## Neutrality in the cylindrically truncated Coulomb kernel

**Problem.** A wire in vacuum, periodic along $z$, has its charge within a radius $a$. The interaction is cut off at transverse separation $r=R\ge 2a$. Image axes are more than $R+2a$ apart, so charges interact fully within one wire and not at all between wires.

(a) Where does neutrality enter the kernel? (b) Derive the first correction for a charged wire. (c) Evaluate it for a hydrogen-passivated Si nanowire of diameter 1 nm with one excess electron.

Use Gaussian units, with $k=|G_z|$, transverse wavenumber $p$ and $G^2=p^2+k^2$.

### (a) Where neutrality enters

The axial Fourier transform of $(r^2+z^2)^{-1/2}$ is $2K_0(kr)$. Bessel's equations give, for $k>0$,

$$v=4\pi\int_0^R rJ_0(pr)K_0(kr)\,dr=\frac{4\pi}{G^2}\left[1+pRJ_1(pR)K_0(kR)-kRJ_0(pR)K_1(kR)\right].$$

As $k\to0$, with an arbitrary length $\ell$ and Euler's constant $\gamma$,

$$2K_0(kr)=-2\ln(r/\ell)+C+o(1),\qquad C=-2\ln(k\ell/2)-2\gamma.$$

Discarding the divergent constant $C$ defines the $k=0$ kernel:

$$v=-4\pi\int_0^R rJ_0(pr)\ln\frac r\ell\,dr,\qquad v(G=0)=-\pi R^2\left(2\ln\frac R\ell-1\right).$$

Let $n(\boldsymbol\rho)$ be the total charge density averaged over $z$, and $\lambda=\int n\,d^2\rho$ the line charge. With $r=|\boldsymbol\rho-\boldsymbol\rho'|$ and $n'=n(\boldsymbol\rho')$, the $k=0$ energy per length is

$$u_\ell=-\iint nn'\ln\frac r\ell\,d^2\rho\,d^2\rho'.$$

The discarded energy per length is $C\lambda^2/2$, and $u_{\ell'}-u_\ell=\lambda^2\ln(\ell'/\ell)$. **Neutrality enters here:** both vanish for $\lambda=0$.

### (b) First correction

For $\lambda\ne0$ the discarded term diverges, so give the wire a finite length $L\gg a$, with a prescribed density independent of $z$. Two parallel filaments of unit line charge then have the interaction energy per length

$$w(r)=\frac2L\int_0^L\frac{(L-t)\,dt}{\sqrt{r^2+t^2}}=2\left[\operatorname{arsinh}\frac Lr-\sqrt{1+\frac{r^2}{L^2}}+\frac rL\right].$$

Expanding in $r/L$,

$$w=2\ln\frac{2L}{r}-2+\frac{2r}{L}+O(r^2/L^2).$$

The energy per length, $u=\tfrac12\iint nn'w\,d^2\rho\,d^2\rho'$, becomes

$$u=u_\ell+\Delta u+\frac1L\iint nn'r\,d^2\rho\,d^2\rho'+O(L^{-2}),$$

$$\boxed{\Delta u=\lambda^2\left(\ln\frac{2L}{\ell}-1\right)}$$

The correction $\Delta u$ is independent of the transverse profile, and $\ell$ cancels in $u_\ell+\Delta u$. The third term is an end correction that vanishes as $L\to\infty$ at fixed $n$.

Adding $\Delta u$ is equivalent to choosing $\ell=2L\exp(-1)$, which changes the $k=0$ kernel by

$$\Delta v=\frac{4\pi RJ_1(pR)}{p}\left(\ln\frac{2L}{\ell}-1\right).$$

### (c) Size

Model the nanowire as a cylinder of radius $a=$ 0.500 nm and assumed length $L=$ 20 nm, with the net charge $-e$ assumed uniform inside it. Take $\ell=a_0$, the Bohr radius.

The overlap area of two discs gives the distribution of $s=r/a$:

$$P(s)=\frac{4s}{\pi}\left[\arccos\frac s2-\frac s2\sqrt{1-\frac{s^2}{4}}\right],\qquad 0\le s\le2.$$

Its averages are $\langle\ln s\rangle=-1/4$ and $\langle s\rangle=128/(45\pi)$. The contributions to the energy $Lu$ scale with $E_0=e^2/L=$ 72.0 meV:

| Term | In units of $E_0$ | Value (meV) |
|---|---|---|
| Truncated kernel, $Lu_\ell$ | $\ln(\ell/a)+1/4$ | -143.7 |
| First correction, $L\Delta u$ | $\ln(2L/\ell)-1$ | 405.2 |
| End correction | $128a/(45\pi L)$ | 1.6 |
| Sum | | 263.1 |

The sum exceeds the numerical integral of the unexpanded $w$ by 0.011 meV.

In this model the first correction, **405 meV**, is larger in magnitude than the uncorrected energy at $\ell=a_0$ and reverses its sign. The end correction is less than one hundredth of the first correction.

The truncated kernel alone gives a constant, negative $Lu/E_0$, while the result from the unexpanded $w$ is positive and grows logarithmically with $L$ for long wires; the curves are for one excess electron, $a=$ 0.500 nm and $\ell=a_0$. The first correction closes this gap for $L\gg a$. The end correction improves the agreement for shorter wires, until the expansion fails as $L$ approaches $a$.

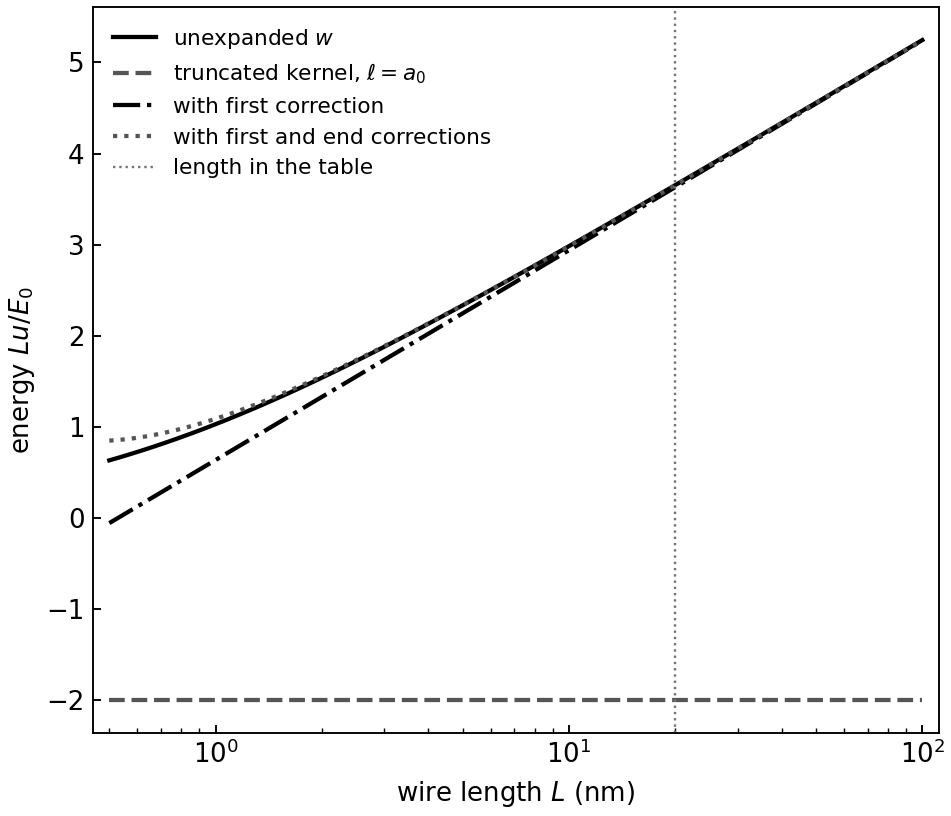

